# What germane programme gives a SiGe grade that is linear in depth when the growth rate depends on composition?

## Question

I am planning a SiGe transistor base in which the germanium fraction $x$ rises linearly from 0 to 0.15 over 40 nm. The layer is to be grown from silane and germane at fixed temperature. My model of the process has two relations: the composition follows the germane-to-silane ratio $r$ through $x/(1-x)=mr$, and the growth rate depends on composition as $G=G_0e^{ax}$.

Since the rate changes while the layer grows, equal times do not give equal thicknesses. What should $x(t)$ and $r(t)$ be, and how long does the step take? What profile would I get if I ramped the germane linearly in time instead? I would like to see every step, with the assumptions spelled out.

## Answer

For a target gradient $dx/dz=g$ starting from $x_0$, the programme is

$$x(t)=-\frac1a\ln\left(e^{-ax_0}-a\,g\,G_0\,t\right),\qquad r(t)=\frac{x(t)}{m\,[1-x(t)]},$$

and it reaches the final composition $x_f$ after the time $\tau=(e^{-ax_0}-e^{-ax_f})/(a\,g\,G_0)$. The derivation has two independent parts. The growth rate fixes which composition is needed at which time, and the composition law fixes which gas ratio delivers that composition.

### 1. Premises and conventions

The layer is planar and laterally uniform. The height $z$ is measured in the growth direction from the bottom of the graded layer, and $t=0$ is the moment at which the surface is at $z=0$. The variable $x$ is the atomic fraction of germanium in $\mathrm{Si}_{1-x}\mathrm{Ge}_x$. The target for a layer of thickness $L$ is

$$x(z)=x_0+gz,\qquad g=\frac{\Delta}{L},\qquad \Delta=x_f-x_0\neq0, \tag{1}$$

with both end values in the interval $0\le x<1$. The gradient $g$ is positive if the germanium fraction rises during growth and negative if it falls.

The results hold under the following five premises.

1. **One control variable.** The temperature, the total pressure and the silane partial pressure $p_{\mathrm{Si}}$ are constant. The germane partial pressure $p_{\mathrm{Ge}}$ is varied. The ratio $r=p_{\mathrm{Ge}}/p_{\mathrm{Si}}$ refers to the gas at the wafer surface and follows its commanded value without delay.

2. **Quasi-steady surface.** The growth rate and the composition being deposited at time $t$ are those of steady growth at the ratio $r(t)$. The surface keeps no memory of earlier ratios, such as a stored excess of germanium.

3. **Frozen bulk.** Once buried, a slice keeps its composition and its thickness. There is no interdiffusion and no later change of strain.

4. **First-order incorporation.** The numbers of silicon and germanium atoms incorporated per unit area and time are $J_{\mathrm{Si}}=k_{\mathrm{Si}}\,p_{\mathrm{Si}}\,\theta$ and $J_{\mathrm{Ge}}=k_{\mathrm{Ge}}\,p_{\mathrm{Ge}}\,\theta$. The coefficients $k_{\mathrm{Si}}$ and $k_{\mathrm{Ge}}$ are positive constants. The positive factor $\theta$ describes the availability of surface sites; it may depend on $x$, but it is the same for both gases.

5. **Exponential rate law.** Under the conditions of premise 1, and for $x$ between $x_0$ and $x_f$, the surface advances at the rate

$$\frac{dz}{dt}=G(x)=G_0e^{ax}, \tag{2}$$

where $G_0>0$ and the dimensionless coefficient $a$ are constants. I take $a\ne0$ and recover $a=0$ as a limit.

Three abbreviations will be used:

$$G_i=G_0e^{ax_0},\qquad G_f=G_0e^{ax_f},\qquad b=a\Delta=\ln\frac{G_f}{G_i}.$$

Here $G_i$ and $G_f$ are the initial and final rates. The constant $G_0$ is the rate at $x=0$, so it equals $G_i$ when the grade starts from pure silicon.

### 2. From gas ratio to composition

The germanium fraction of the slice being deposited is its share of the incorporated atoms, $x=J_{\mathrm{Ge}}/(J_{\mathrm{Si}}+J_{\mathrm{Ge}})$. The silicon share is $1-x$. Dividing one share by the other and inserting premise 4, the common factor $\theta$ cancels:

$$\frac{x}{1-x}=\frac{J_{\mathrm{Ge}}}{J_{\mathrm{Si}}}=m\,r,\qquad m=\frac{k_{\mathrm{Ge}}}{k_{\mathrm{Si}}}. \tag{3}$$

This is the silane law of the question. Solving it for either variable gives

$$x=\frac{mr}{1+mr},\qquad r=\frac{x}{m(1-x)},\qquad \frac{dr}{dx}=\frac{1}{m(1-x)^2}. \tag{4}$$

The derivative is positive, so each composition in $0\le x<1$ belongs to one gas ratio and each ratio $r\ge0$ to one composition. By premises 1 and 2 the growth rate is determined by $r$. It can therefore be written as a function of $x$, as premise 5 requires.

Premises 4 and 5 do not conflict. With $\Omega$ the volume per atom in the layer, the rate is

$$G=\Omega\,(J_{\mathrm{Si}}+J_{\mathrm{Ge}})=\frac{\Omega\,\theta\,k_{\mathrm{Si}}\,p_{\mathrm{Si}}}{1-x}.$$

Premise 5 thus specifies how the product $\Omega\theta$ depends on $x$, and that product does not appear in (3).

### 3. The condition for a linear grade

By premise 3, the composition found at height $z$ in the finished layer is the one that was deposited when the surface passed that height. Since $G>0$, the height increases strictly with time, and $x$ can be regarded as a function of either $z$ or $t$. The chain rule connects the two descriptions:

$$\frac{dx}{dz}=\frac{dx/dt}{dz/dt}=\frac{1}{G(x)}\,\frac{dx}{dt}. \tag{5}$$

Equation (5) holds for any differentiable programme. The left side equals the constant $g$ when

$$\frac{dx}{dt}=g\,G(x),\qquad x(0)=x_0. \tag{6}$$

Conversely, inserting (6) into (5) returns $dx/dz=g$, so (6) is necessary and sufficient for the target (1). The composition has to change in time in proportion to the instantaneous growth rate.

Neither $g$ nor $G$ vanishes, so the variables can be separated. Integrating from the start of the grade gives the time at which the composition $x$ is due:

$$t(x)=\frac1g\int_{x_0}^{x}\frac{dx'}{G(x')}. \tag{7}$$

The integrand has a fixed sign, so $t(x)$ is strictly monotonic and has a unique inverse $x(t)$. The exponential form has not been used in this section, and (7) is valid for any positive, continuous $G(x)$.

### 4. The programme and its duration

Insert (2) into (7). An antiderivative of $e^{-ax}$ is $-e^{-ax}/a$, so

$$t(x)=\frac{1}{gG_0}\int_{x_0}^{x}e^{-ax'}\,dx'=\frac{e^{-ax_0}-e^{-ax}}{a\,g\,G_0}. \tag{8}$$

Multiply by $agG_0$ and isolate the exponential:

$$e^{-ax}=e^{-ax_0}-a\,g\,G_0\,t\equiv u(t). \tag{9}$$

Taking the logarithm and dividing by $-a$ gives the composition programme,

$$\boxed{\,x(t)=-\frac1a\ln\left(e^{-ax_0}-a\,g\,G_0\,t\right)\,} \tag{10}$$

and setting $x=x_f$ in (8) gives its duration,

$$\boxed{\,\tau=\frac{e^{-ax_0}-e^{-ax_f}}{a\,g\,G_0}\,} \tag{11}$$

The numerator of (11) has the sign of $a(x_f-x_0)$, which is also the sign of $ag$. The duration is therefore positive for either sign of $a$ and either direction of the grade.

The logarithm in (10) needs a positive argument. Eliminating $agG_0$ from (9) with (11) gives

$$u(t)=\left(1-\frac t\tau\right)e^{-ax_0}+\frac t\tau\,e^{-ax_f}.$$

For $0\le t\le\tau$ this is a weighted mean of two positive numbers. Hence $u$ is positive and $x(t)$ stays between $x_0$ and $x_f$ throughout the step.

Since $u=G_0/G$, equation (9) can also be written as

$$\frac{1}{G(t)}=\frac1{G_i}-a\,g\,t. \tag{12}$$

The quantity that is linear in time is the reciprocal growth rate, the time spent per unit thickness.

### 5. Checks and consequences

**The profile comes out linear.** Define the signed time $t_*=1/(agG_i)$. Equation (12) then reads $G(t)=G_i/(1-t/t_*)$, and the thickness grown by time $t$ is

$$z(t)=\int_0^t\frac{G_i\,dt'}{1-t'/t_*}=-\frac{1}{ag}\ln\left(1-\frac{t}{t_*}\right). \tag{13}$$

Taking the factor $e^{-ax_0}$ out of the logarithm in (10) gives

$$x(t)=x_0-\frac1a\ln\left(1-\frac t{t_*}\right). \tag{14}$$

Comparison of (13) and (14) shows that $x=x_0+gz$ at every instant, which is the target.

**The singularity is not reached.** For $ag>0$ the time $t_*$ is positive and (14) diverges there. From (11), however, $\tau=t_*(1-e^{-b})$, which is then less than $t_*$. For $ag<0$ the time $t_*$ is negative and lies before the start of the step.

**A constant rate is recovered.** As $a\to0$, the argument of the logarithm in (10) is $1-a(x_0+gG_0t)$ to first order in $a$. Thus $x\to x_0+gG_0t$, and likewise $\tau\to L/G_0$. At constant growth rate the composition is linear in time.

**The mid-composition rate underestimates the duration.** Put $g=\Delta/L$ into (11), and let $G_m=\sqrt{G_iG_f}$ be the rate at the middle composition $(x_0+x_f)/2$. Using $1-e^{-b}=2e^{-b/2}\sinh(b/2)$,

$$\tau=\frac{L}{G_i}\,\frac{1-e^{-b}}{b}=\frac{L}{G_m}\,\frac{\sinh(b/2)}{b/2}. \tag{15}$$

Because $\sinh y/y>1$ for real $y\neq0$, the step lasts longer than $L/G_m$.

**Equal slices take times in geometric progression.** Inverting (13) gives $t(z)=t_*(1-e^{-agz})$. Divide the layer into $N$ slices of equal thickness, numbered $k=0,\dots,N-1$ from the bottom. Since $agL=b$, slice $k$ takes the time

$$\delta t_k=t_*\left(1-e^{-b/N}\right)e^{-kb/N}. \tag{16}$$

Each slice takes $e^{-b/N}$ times as long as the one below it.

**The reverse grade is the same programme run backwards.** If the other end of the base is grown first, $x_0$ and $x_f$ are exchanged and $g$ changes sign. Numerator and denominator of (11) both change sign, so $\tau$ is unchanged. In terms of the original quantities, the new argument of the logarithm is $e^{-ax_f}+agG_0t=u(\tau-t)$. The reverse programme is therefore $x(\tau-t)$.

### 6. The gas programme

By premise 2, relation (4) holds at each instant. With $x=-(\ln u)/a$ we have $1-x=(a+\ln u)/a$, and so

$$\boxed{\,r(t)=\frac{x(t)}{m\,[1-x(t)]}=-\frac1m\,\frac{\ln u(t)}{a+\ln u(t)}\,} \tag{17}$$

The germane partial pressure to be set is $p_{\mathrm{Ge}}(t)=p_{\mathrm{Si}}\,r(t)$. It is finite and non-negative during the step, because $x(t)$ stays between $x_0$ and $x_f$. At given $G_0$ and $a$, the constant $m$ scales the gas ratio and has no effect on the timing.

The slope of the programme follows from (4) and (6):

$$\frac{dr}{dt}=\frac{dr}{dx}\,\frac{dx}{dt}=\frac{g\,G(x)}{m(1-x)^2}. \tag{18}$$

Differentiate once more, using $dG/dx=aG$ and again (6):

$$\frac{d^2r}{dt^2}=\frac{g^2G^2}{m(1-x)^2}\left(a+\frac{2}{1-x}\right). \tag{19}$$

The first term in the bracket comes from the rate law and the second from the composition law. For $a>0$ both are positive. Then $r(t)$ is convex for either direction of grading, and it lies below the straight line joining its end values. By (18), the final slope exceeds or falls short of the initial one by the factor

$$K=e^{b}\left(\frac{1-x_0}{1-x_f}\right)^2. \tag{20}$$

### 7. What straight ramps give instead

In this section take $a>0$ and $x_f>x_0$. Each ramp runs between the correct end values, and its duration is chosen to give the correct thickness $L$. The remaining difference from the target is then one of shape.

**Ramp A: composition linear in time.** Here $dx/dt=\Delta/\tau_A$, and (5) gives $dz/dx=\tau_AG(x)/\Delta$. Integration from $x_0$ yields

$$z(x)=\frac{\tau_AG_i}{b}\left(e^{a(x-x_0)}-1\right).$$

The condition $z(x_f)=L$ fixes the duration, and solving for $x$ gives the profile:

$$\tau_A=\frac{L}{G_i}\,\frac{b}{e^b-1},\qquad x_A(z)=x_0+\frac1a\ln\left[1+(e^b-1)\frac zL\right]. \tag{21}$$

The gradient falls from $g\,(e^b-1)/b$ at the bottom to $g\,(1-e^{-b})/b$ at the top. The profile is concave and shares its end points with the target, so it has too much germanium at every interior height.

The excess $x_A-x_0-gz$ is largest where $dx_A/dz=g$. This requires the square bracket in (21) to equal $(e^b-1)/b$. The position and size of the largest excess are therefore

$$\frac{z_A}{L}=\frac1b-\frac1{e^b-1},\qquad \delta_A=\frac1a\left[\ln\frac{e^b-1}{b}-1+\frac{b}{e^b-1}\right]. \tag{22}$$

**Ramp B: gas ratio linear in time.** This is the straight germane ramp of the question. Let $r_0$ and $r_f$ be the end ratios from (4), so that $dr/dt=(r_f-r_0)/\tau_B$. Equations (4) and (5) give

$$\frac{dx}{dz}=\frac{m\,(r_f-r_0)}{\tau_BG_0}\,(1-x)^2e^{-ax}.$$

Separate the variables and define

$$Q(x)=\int_{x_0}^{x}\frac{e^{ax'}}{(1-x')^2}\,dx'.$$

Then $z=\tau_BG_0\,Q(x)/[m(r_f-r_0)]$. Imposing $z(x_f)=L$ gives

$$\tau_B=\frac{m\,(r_f-r_0)\,L}{G_0\,Q(x_f)},\qquad \frac zL=\frac{Q(x)}{Q(x_f)},\qquad \frac{dx}{dz}=\frac{Q(x_f)}{L}\,(1-x)^2e^{-ax}. \tag{23}$$

The gradient decreases strictly with $x$, so this profile is also concave and lies above the target. Its gradient at the bottom is $K$ times that at the top, with $K$ from (20). The duration cancels from this ratio, so no choice of ramp time makes the profile linear.

The largest excess occurs at the composition $x_B$ where the gradient equals $g$. That composition is the single root between $x_0$ and $x_f$ of the first equation below, and the second gives the excess:

$$Q(x_f)\,(1-x_B)^2e^{-ax_B}=\Delta,\qquad \delta_B=x_B-x_0-\Delta\,\frac{Q(x_B)}{Q(x_f)}. \tag{24}$$

### 8. If the rate constants are misjudged

Suppose the programme (17) is computed with $G_0$ and $a$, while the layer grows at the rate $\tilde G_0e^{\tilde ax}$ and $m$ is correct. The composition still follows (10), since (3) does not involve the rate. Inserting (6) and the actual rate into (5) gives

$$\frac{dx}{dz}=g\,\frac{G_0}{\tilde G_0}\,e^{-(\tilde a-a)x}. \tag{25}$$

If $\tilde a=a$, the gradient is constant: an error in the prefactor leaves the grade linear and multiplies its thickness by $\tilde G_0/G_0$. If $\tilde a\ne a$, the profile bends. Integrating $dz/dx$ from $x_0$ to $x_f$ then gives the thickness

$$\tilde L=\frac{\tilde G_0}{g\,G_0}\,\frac{e^{(\tilde a-a)x_f}-e^{(\tilde a-a)x_0}}{\tilde a-a}. \tag{26}$$

### 9. Numerical illustration

Take the base of the question, with $x_0=0$, $x_f$ = 0.15 and $L$ = 40 nm, so that $g$ = 0.00375 nm$^{-1}$. For the kinetics I assume $G_0$ = 0.1 nm/s, $a$ = 10 and $m$ = 2.5, at an assumed silane partial pressure of 40 Pa. These are round parameters of a model process, and the results below belong to that model.

The exponent is $b$ = 1.50, so the growth rate rises by a factor of 4.48 across the layer. The time scale is $t_*$ = 267 s. With $x_0=0$ the programme reduces to

$$x(t)=-\frac1a\ln\left(1-\frac{t}{t_*}\right),\qquad 0\le t\le\tau,$$

and (11) gives the duration **$\tau$ = 207 s**. For comparison, $L/G_0$ is 400 s and $L/G_m$ is 189 s, the latter shorter than $\tau$ as (15) requires.

Equations (1), (2), (8) and (17) give the set points at each quarter of the thickness:

| $z$ (nm) | $x$ | $G$ (nm/s) | $t$ (s) | $r$ | $p_{\mathrm{Ge}}$ (Pa) |
|---|---|---|---|---|---|
| 0 | 0 | 0.100 | 0 | 0 | 0 |
| 10 | 0.0375 | 0.145 | 83.4 | 0.0156 | 0.62 |
| 20 | 0.0750 | 0.212 | 140.7 | 0.0324 | 1.30 |
| 30 | 0.1125 | 0.308 | 180.1 | 0.0507 | 2.03 |
| 40 | 0.1500 | 0.448 | 207.2 | 0.0706 | 2.82 |

Each quarter takes 0.687 times as long as the one before, in agreement with (16), and the lower half of the layer uses 67.9 % of the time. By (18), the germane pressure must rise at 0.00600 Pa/s at the start and at 0.0372 Pa/s at the end, a ratio of $K$ = 6.20.

If this programme were run on a process with the same $G_0$ but an assumed $\tilde a$ = 11, equation (26) would give a thickness of 43.2 nm. By (25), the gradient at the top would be 0.861 times that at the bottom.

With the original parameters, equations (21) to (24) give the following comparison for three layers of the same thickness and the same end compositions:

| Programme | Duration (s) | Bottom gradient over $g$ | Top gradient over $g$ | Largest excess in $x$ | Height of that excess (nm) |
|---|---|---|---|---|---|
| Equation (17) | 207 | 1 | 1 | 0 | none |
| Ramp A, $x$ linear in $t$ | 172 | 2.32 | 0.518 | 0.0273 | 15.2 |
| Ramp B, $r$ linear in $t$ | 166 | 2.84 | 0.458 | 0.0328 | 14.3 |

Of the two straight ramps, the germane ramp departs further from the target. At a height of 14.3 nm it deposits $x$ = 0.086 where the target is 0.053. The programme (17), run for 207 s, holds the gradient at 0.00375 nm$^{-1}$ over the whole 40 nm.

How far does a straight ramp bend the germanium profile away from the linear grade? The plot shows $x$ against height for the programme (17) and for the ramps of (21) and (23), all with $a$ = 10 and all running from 0 to 0.15 over 40 nm. Both ramps rise too steeply at the bottom and too slowly at the top, so they lie above the target at every interior height, by up to 0.0273 for ramp A and 0.0328 for the straight germane ramp B.

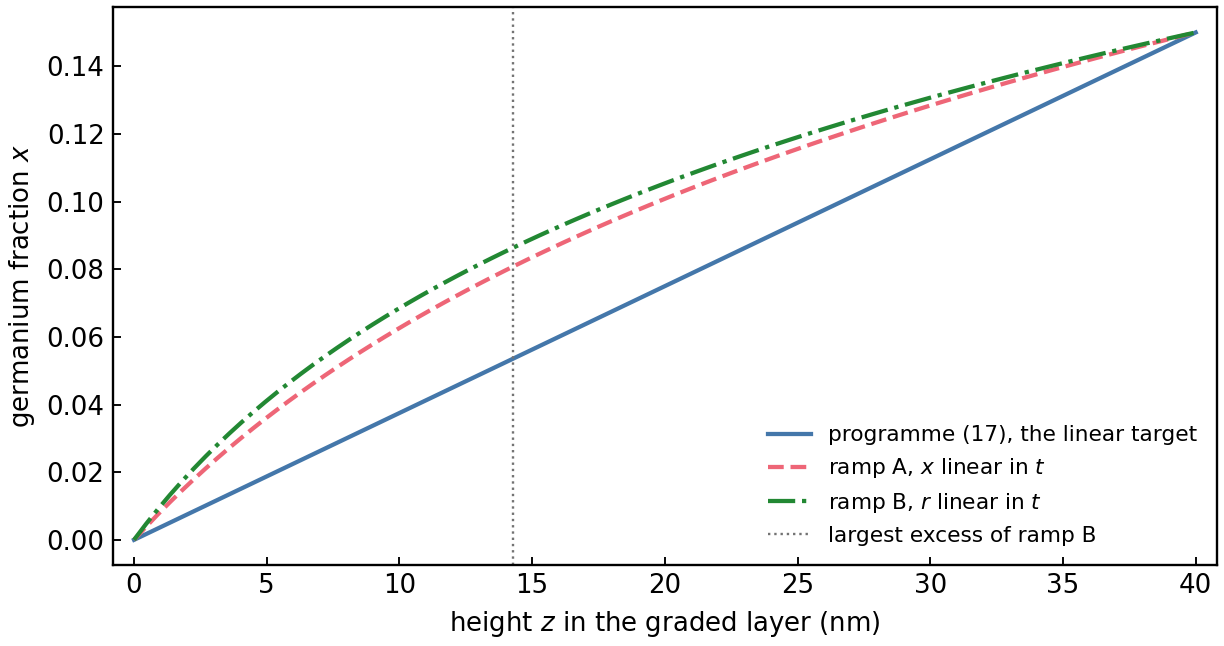

